Two-wavelength thickness range and its noise limit

1. Film, phases and noise

A low-k dielectric of thickness d lies on an etch stop and is measured during polishing at two vacuum wavelengths, L₁ and L₂. We want d from one pair of interference phases, without counting fringes from the start of the polish. The model has four premises.

• The film is transparent and uniform over the spot, the light arrives at normal incidence, and the film indices n₁ and n₂ are known.
• At each wavelength two waves interfere, one reflected at the top surface and one at the etch stop. Constant phase shifts on reflection are known and subtracted.
• The instrument supplies both the cosine and the sine of each phase, so the phase is known modulo 2π.
• The two phase errors are independent and Gaussian, with zero mean and standard deviation s in radians.

The wave from the etch stop crosses the film twice and lags by 4πnᵢd/Lᵢ, where i = 1, 2. One fringe therefore corresponds to a thickness Pᵢ = Lᵢ/(2nᵢ). We label the wavelengths so that P₁ < P₂. Counted in cycles, the readings are

xᵢ = d/Pᵢ + eᵢ − mᵢ.   (1)

The error eᵢ has standard deviation u = s/(2π). The fringe order mᵢ is the integer that puts the reading in 0 ≤ xᵢ < 1.

Once m₂ is known, the second wavelength gives the fine thickness

d_f = P₂(m₂ + x₂) = d + P₂e₂,   (2)

with standard deviation P₂u. An order that is wrong by one shifts d_f by a whole period P₂.

2. The smallest model: two candidate orders

The smallest choice of order is a choice between two. Let a thickness interval S hold two fringes of the second wavelength and three of the first, so that P₂ = S/2 and P₁ = S/3. With t = d/S and no noise,

x₁ = 3t − m₁,   x₂ = 2t − m₂.

The reading x₂ alone cannot separate t from t + 1/2. The difference x₁ − x₂ = t − (m₁ − m₂) does, because it gives t modulo 1. Adding 1 to t restores both readings, so the unambiguous range of this model is S.

To find the order, form the combination from which t cancels:

Q = 2x₁ − 3x₂ = 3m₂ − 2m₁.

The range splits into four intervals.

Interval | m₁ | m₂ | Q
0 ≤ t < 1/3 | 0 | 0 | 0
1/3 ≤ t < 1/2 | 1 | 0 | −2
1/2 ≤ t < 2/3 | 1 | 1 | 1
2/3 ≤ t < 1 | 2 | 1 | −1

An even Q means m₂ = 0, and an odd Q means m₂ = 1.

With noise, Q acquires the error 2e₁ − 3e₂. Independent variances add, so its standard deviation is √13 u. Rounding Q gives the right integer if this error lies between −1/2 and +1/2. A zero-mean Gaussian variable of standard deviation σ falls outside ±a with probability erfc[a/(√2 σ)], where erfc is the complementary error function. The probability of rounding to a wrong integer is therefore

p = erfc[π/(√26 s)].   (3)

The thickness read from the phase difference has the error S(e₁ − e₂). In units of P₂ this is 2(e₁ − e₂), with standard deviation √8 u, which is less than √13 u. The order decision is noisier because it compares that thickness with x₂, so e₂ enters a second time with the same sign: 2(e₁ − e₂) − e₂ = 2e₁ − 3e₂.

3. The general statement

For any two periods, the phase difference advances by one cycle over a thickness S given by 1/S = 1/P₁ − 1/P₂, that is

S = 1/(2|n₁/L₁ − n₂/L₂|).   (4)

Noise-free phases thus fix d uniquely within any known window of width S. Put N = S/P₂, so that S/P₁ = N + 1. If N is an integer, both readings repeat after S. Otherwise their difference repeats, while each reading shifts by the fractional part of N, modulo 1.

Define the coarse thickness

d_c = S(x₁ − x₂ + k),   (5)

where the integer k places d_c in the window. As long as noise does not carry the estimate across a window edge, k = m₁ − m₂, and (1) gives d_c = d + S(e₁ − e₂). Its standard deviation is

σ_c = √2 S s/(2π).   (6)

Solving (2) for the order, with d_c in place of d_f, gives the estimate

M = d_c/P₂ − x₂ = m₂ + Ne₁ − (N + 1)e₂.   (7)

We round M to the nearest integer and insert the result in (2). By (7), P₂(M − m₂) is the coarse error minus the fine error. The order is right when this difference is smaller in magnitude than P₂/2 = L₂/(4n₂).

With W = √[N² + (N + 1)²], the standard deviation of M is Wu, and the probability of a wrong order is

p = erfc[π/(√2 W s)].   (8)

For N = 2 we have M = Q + 2k and W = √13, so (8) reduces to (3). The two-order model is the general procedure with the weights 2 and 3 in place of N and N + 1.

Now set an allowed failure probability p₀ and define z by erfc(z/√2) = p₀. The requirement p ≤ p₀ becomes zWu ≤ 1/2. Since P₂Wu = ρσ_c with ρ = W/(√2 N), the noise limit has two equivalent forms:

z ρ σ_c ≤ L₂/(4n₂),   or   s ≤ π/(zW).   (9)

The factor ρ exceeds 1. For z ≥ 1, the condition σ_c < L₂/(4n₂) is therefore necessary but not sufficient. At σ_c = L₂/(4n₂), the failure probability is erfc[1/(√2 ρ)].

Equations (7) to (9) take k as correct. If d lies a distance g from the nearer window edge, a wrong k has probability at most erfc[g/(√2 σ_c)]. A guard distance g ≥ zσ_c holds this to p₀ or less, and the total failure probability is then at most p + p₀.

4. Numbers at 532 and 670 nm

Take L₁ = 532 nm and L₂ = 670 nm. The assumed indices are n₁ = 1.41 and n₂ = 1.40, and the assumed phase noise is s = 0.10 rad, with 0.20 rad as a second case. All results below belong to this model film.

The periods are P₁ = 188.7 nm and P₂ = 239.3 nm, so L₂/(4n₂) = 119.6 nm. With the same L₂ and the same indices, the two-order model would need L₁ = 450 nm. We choose p₀ = 1 × 10⁻⁶, which gives z = 4.89.

Quantity | Two-order model | 532 and 670 nm
N | 2 | 3.73
Range S (nm) | 479 | 892
W | 3.61 | 6.02
ρ | 1.27 | 1.14
σ_c at s = 0.10 rad (nm) | 10.8 | 20.1
p at s = 0.10 rad | 3.0 × 10⁻¹⁸ | 1.8 × 10⁻⁷
p at s = 0.20 rad | 1.3 × 10⁻⁵ | 0.0090
p if σ_c = L₂/(4n₂) | 0.43 | 0.38
Largest s allowed by (9) (rad) | 0.178 | 0.107

Both pairs meet the target at s = 0.10 rad, and both miss it at 0.20 rad. At the lower noise they share the fine error P₂u = 3.81 nm. The wider range of the 532 and 670 nm pair thus leaves the precision of (2) unchanged and raises the probability of a wrong order. Its guard distance at that noise is zσ_c = 98.2 nm.

Compared with the two-order model (S = 479 nm), the 532 and 670 nm pair (S = 892 nm) is more likely to give a wrong order at every noise level, as the plot of (8) against s at fixed L₂ and fixed indices shows. Both curves rise steeply, and they cross the target p₀ = 1 × 10⁻⁶ at the limits set by (9). These are s = 0.107 rad for the wider range and s = 0.178 rad for the two-order model.

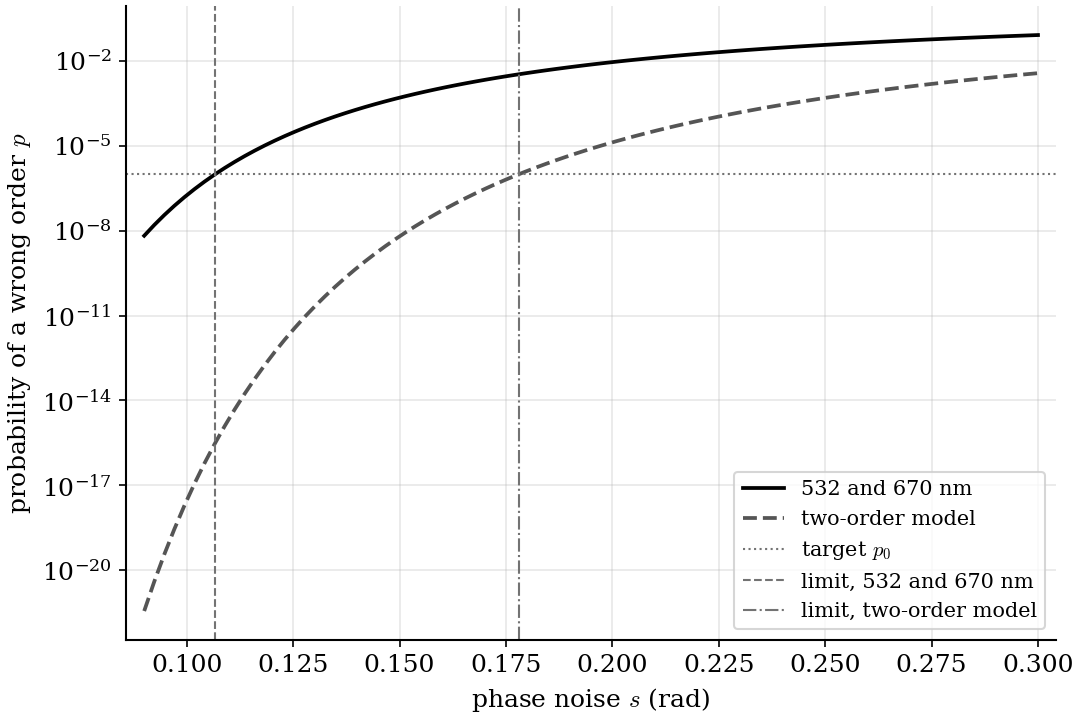

To follow one measurement with this pair, let d = 600 nm in the window from 0 to S, and let the phase errors be +0.10 rad at L₁ and −0.10 rad at L₂. The readings are x₁ = 0.196 and x₂ = 0.492, so k = 1 and d_c = 628 nm. Then M = 2.13 rounds to the correct order 2, and d_f = 596 nm.

With errors of +0.40 and −0.40 rad, the coarse thickness is 714 nm. Its error of 114 nm is still below L₂/(4n₂). Yet M = 2.54 rounds to 3, and the reported thickness is 824 nm, because the fine error has the opposite sign and adds to the mismatch.

5. The largest range for a given noise

Since 2W² = (2N + 1)² + 1, condition (9) can be solved for N. For zs < π and fixed P₂, the range obeys

S ≤ S_max = (P₂/2)[√(2π²/(zs)² − 1) − 1].   (10)

For the model film and the chosen p₀, S_max is 960 nm at s = 0.10 rad and 410 nm at s = 0.20 rad. Moving P₁ closer to P₂ widens the range according to (4), but once S exceeds S_max the probability of a wrong order exceeds p₀.